For an etch per cycle $E=E_{\max}(1-e^{-x})$, with $x$ proportional to the local dose of reactant, a small relative dose variation $\delta$ produces a relative etch variation

$$\frac{\Delta E}{E}=D(x)\,\delta,\qquad D(x)=\frac{x}{e^{x}-1}.$$

The damping factor $D$ tends to 1 for small $x$, and to $x e^{-x}$ for large $x$, in the sense that the ratio of the two tends to 1.

The comments below take this statement phrase by phrase. Throughout, each cycle starts from an unmodified surface, the removal step strips the modified material completely and removes nothing else, and neighbouring places on the wafer exchange no reactant.

## 1. "Proportional to the local dose"

**Problem.** Radicals arrive with a flux $\Gamma(t)$ that may change during the step. A radical that meets an open site converts it with constant probability $s$; one that meets a converted site has no effect. There are $N$ sites per area. Find $E$, and show which property of the pulse it depends on.

**Solution.** Let $\theta$ be the converted fraction. A fraction $1-\theta$ of the arrivals meets open sites, so

$$\frac{d\theta}{dt}=\frac{s\,\Gamma(t)}{N}(1-\theta),\qquad \theta(0)=0.$$

Separating the variables and integrating over the step gives

$$-\ln(1-\theta)=\frac{s}{N}\int_0^{t}\Gamma(t')\,dt'\equiv x .$$

Hence $\theta=1-e^{-x}$. If every converted site carries the same amount of removable material, $E=E_{\max}\theta$, which is the saturating law.

The flux enters through its time integral, the dose. Two pulses of different shape but equal dose therefore etch equally. If $s$, $N$ and the step time are uniform over the wafer and the pulse has the same shape everywhere, the relative variation of $x$ equals that of the flux.

## 2. "Produces a relative etch variation"

**Problem.** Derive $D(x)$. Then let $E_{\max}$ vary over the wafer as well, independently of $x$, and find what self-limitation does to that variation.

**Solution.** Relative variations are differentials of logarithms. From $\ln E=\ln E_{\max}+\ln(1-e^{-x})$,

$$d\ln E=d\ln E_{\max}+\frac{e^{-x}}{1-e^{-x}}\,dx .$$

With $dx=x\,d\ln x$, and numerator and denominator multiplied by $e^{x}$,

$$d\ln E=d\ln E_{\max}+\frac{x}{e^{x}-1}\,d\ln x .$$

The second term is the result, with $\delta=d\ln x$. The first term has the factor 1 at every dose: self-limitation damps a variation of the supply, and it passes on a variation of the saturated etch depth undiminished.

## 3. "Tends to 1, and to $x e^{-x}$"

**Problem.** Establish both limits with their corrections, show that $D$ falls steadily, and compare the relative variation with the absolute one.

**Solution.** For small $x$, $e^{x}-1=x+x^2/2+\dots$, so

$$D=1-\frac{x}{2}+\frac{x^{2}}{12}-\dots$$

For large $x$, $D$ itself tends to zero. The statement about $xe^{-x}$ concerns a ratio:

$$\frac{D}{x e^{-x}}=\frac{1}{1-e^{-x}}\to 1 .$$

Replacing $D$ by $xe^{-x}$ thus underestimates it by the fraction $e^{-x}$ of its value, which is the fraction of sites still open.

The derivative is

$$D'(x)=\frac{e^{x}(1-x)-1}{(e^{x}-1)^2}.$$

Its numerator is zero at $x=0$ and has the slope $-xe^{x}<0$. It is negative for all $x>0$, so $D$ falls steadily from 1 to 0.

The absolute variation behaves differently. Multiplying by $E$ gives

$$\Delta E=E_{\max}\,x e^{-x}\,\delta ,$$

which rises up to $x=1$ and falls beyond it. Below $x=1$, a longer step makes the etch depth relatively more uniform while the depth difference per cycle, in nanometres, grows.

The relative variation falls from the start, whereas the absolute one first rises to a maximum at $x=1$, and at large $x$ the two curves merge. Plotted against $x$ are $D=(\Delta E/E)/\delta$ and $x e^{-x}=\Delta E/(E_{\max}\delta)$. The second curve is also the large-dose form of $D$, which is why it fails as an approximation at small $x$.

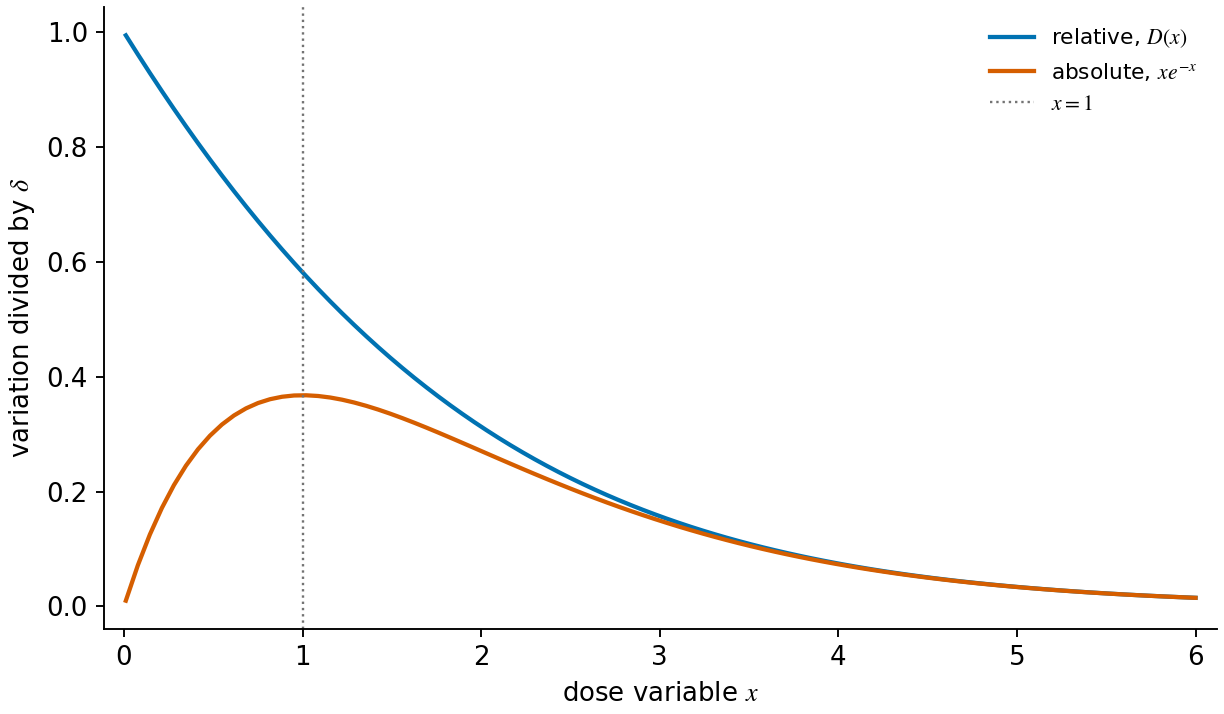

## 4. "Small"

**Problem.** The dose runs over the wafer from $x(1-\delta)$ to $x(1+\delta)$ with $0<\delta<1$. Find the etch variation without linearising, and state what has to be small for the linear result to hold.

**Solution.** At a place with dose $x(1+\epsilon)$,

$$\frac{E(x(1+\epsilon))}{E(x)}-1=\frac{e^{-x}-e^{-x(1+\epsilon)}}{1-e^{-x}}=\frac{1-e^{-x\epsilon}}{e^{x}-1}.$$

Expanding in $\epsilon$ gives $D\epsilon\,(1-x\epsilon/2+\dots)$. The small quantity is $x|\epsilon|$. A relative variation that is small by itself does not suffice when $x$ is large.

The two ends of the range respond unequally. The excess $\epsilon=\delta$ adds $(1-e^{-x\delta})/(e^x-1)$, and the deficit $\epsilon=-\delta$ costs $(e^{x\delta}-1)/(e^x-1)$, which is larger by the factor $e^{x\delta}$.

Since $E$ rises with dose, its extremes lie at the ends of the dose range. Half their difference, divided by $E(x)$, is

$$H(x,\delta)=\frac{\sinh(x\delta)}{e^{x}-1}=D(x)\,\delta\;\frac{\sinh(x\delta)}{x\delta}.$$

The last factor exceeds 1, so the linear result underestimates the half-range. At fixed $\delta$ and $x\to\infty$,

$$H\to\tfrac12\,e^{-x(1-\delta)} ,$$

in the sense that the ratio of the two sides tends to 1. The exponent is the dose at the least exposed place. The form $xe^{-x}\delta$ requires $x\delta\to0$ as $x\to\infty$.

$H$ still falls steadily with $x$. Its logarithmic slope is

$$\frac{\partial\ln H}{\partial x}=\delta\coth(\delta x)-\frac{1+\coth(x/2)}{2}.$$

Because $y\coth y$ increases with $y$ for $y>0$, the first term is at most $\coth x=\tfrac12[\coth(x/2)+\tanh(x/2)]$. This is smaller than the second term, since $\tanh(x/2)<1$. So $H$ decreases from $\delta$ to 0, and each target half-range $\eta$ with $0<\eta<\delta$ belongs to one dose.

## 5. "$x$"

**Problem.** The damping factor needs $x$, while an in situ thickness monitor delivers etch depths. Find $x$, $D$ and $E_{\max}$ from the etch per cycle $E_1$ at one step time and $E_2$ at twice that time, with constant flux. Which $x$ gives the smallest relative error of $x$ if both readings have independent relative errors of the same small standard deviation $\sigma$?

**Solution.** Doubling the time doubles $x$. Since $1-e^{-2x}=(1-e^{-x})(1+e^{-x})$,

$$g\equiv\frac{E_2}{E_1}-1=e^{-x}.$$

Therefore

$$x=-\ln g,\qquad D=\frac{-g\ln g}{1-g},\qquad E_{\max}=\frac{E_1}{1-g}.$$

Neither $s$ nor $N$ nor the flux is needed.

For relative reading errors $\epsilon_1,\epsilon_2$, to first order $\Delta g=(1+g)(\epsilon_2-\epsilon_1)$ and $\Delta x=-\Delta g/g$. The relative standard deviation of $x$ is then

$$\frac{\sigma_x}{x}=\sqrt2\,\sigma\,\frac{e^{x}+1}{x}.$$

Its derivative vanishes where $e^{x}(x-1)=1$. The left side increases for $x>0$, so there is one minimum. Writing the condition as $(x-1)e^{x-1}=e^{-1}$ gives $x=1+W(1/e)$, with $W$ the principal Lambert function. This is $x=$ 1.28. Towards saturation the error grows as $e^{x}/x$, while $D$ keeps falling: more dose improves uniformity and hides $x$.

## 6. The whole statement, applied to chlorine radicals on GaAs

**Problem.** Chlorine radicals modify a GaAs wafer under the premises above, with constant flux during the step. The following illustrative readings define a model process. At mid-range flux the etch per cycle is 0.240 nm after a modification step of 2 s and 0.276 nm after one of twice that length. Each reading has an independent relative standard deviation of 0.5 %. The radical flux varies over the wafer by ±8 % about its mid-range value.

(a) Find the damping at both step times. (b) Find the step time that brings the half-range of the etch per cycle down to 0.5 % of its mid-range value. (c) Find the price in modification time. (d) Find the conversion probability $s$ for a chlorine-atom pressure of 0.001 Pa at the surface, a gas temperature of 400 K, an atomic mass of 35.45 amu and an assumed site density of 6 × 10¹⁴ cm$^{-2}$.

**Solution.** (a) The readings give $g=$ 0.150, hence $x=$ 1.90 for the short step and $E_{\max}=$ 0.282 nm. The long step has twice this $x$. The first two rows of the table follow from $D(x)$ and $H(x,\delta)$.

(b) The doubled step still misses the target. The required dose solves

$$\sinh(x\delta)=\eta\,(e^{x}-1),$$

which has one positive solution by comment 4. The root is $x=$ 4.25, and because $x$ is proportional to time, the step lasts 4.48 s.

| Step time (s) | $x$ | $D$ | $D\delta$ (%) | $H$ (%) | $E$ (nm) |
|---|---|---|---|---|---|
| 2 | 1.90 | 0.335 | 2.68 | 2.69 | 0.240 |
| 4 | 3.79 | 0.0873 | 0.699 | 0.709 | 0.276 |
| 4.48 | 4.25 | 0.0613 | 0.490 | 0.500 | 0.278 |

In the last row the most exposed place etches 0.416 % more than the mid-range place, and the least exposed one 0.584 % less. This is the asymmetry of comment 4.

The reading errors give $x$ of the short step a relative standard deviation of 2.86 %. The required step time is inversely proportional to that $x$, so to first order it has the same relative uncertainty.

(c) The modification time per etched nanometre rises from 8.33 s to 16.1 s, a factor of 1.93. Over the same change the half-range falls by a factor of 5.38.

(d) For an ideal gas with a Maxwell velocity distribution, the flux onto the surface is

$$\Gamma=\frac{p}{\sqrt{2\pi m k_BT}},$$

here 2.21 × 10¹⁵ cm$^{-2}$ s$^{-1}$. With constant flux, comment 1 gives $s=xN/(\Gamma t)$, which is 0.257 for the short step. This value belongs to the model, since it scales with the assumed site density. The answers to (a), (b) and (c) do not contain that density: the two readings already fix the dose scale on which the damping depends.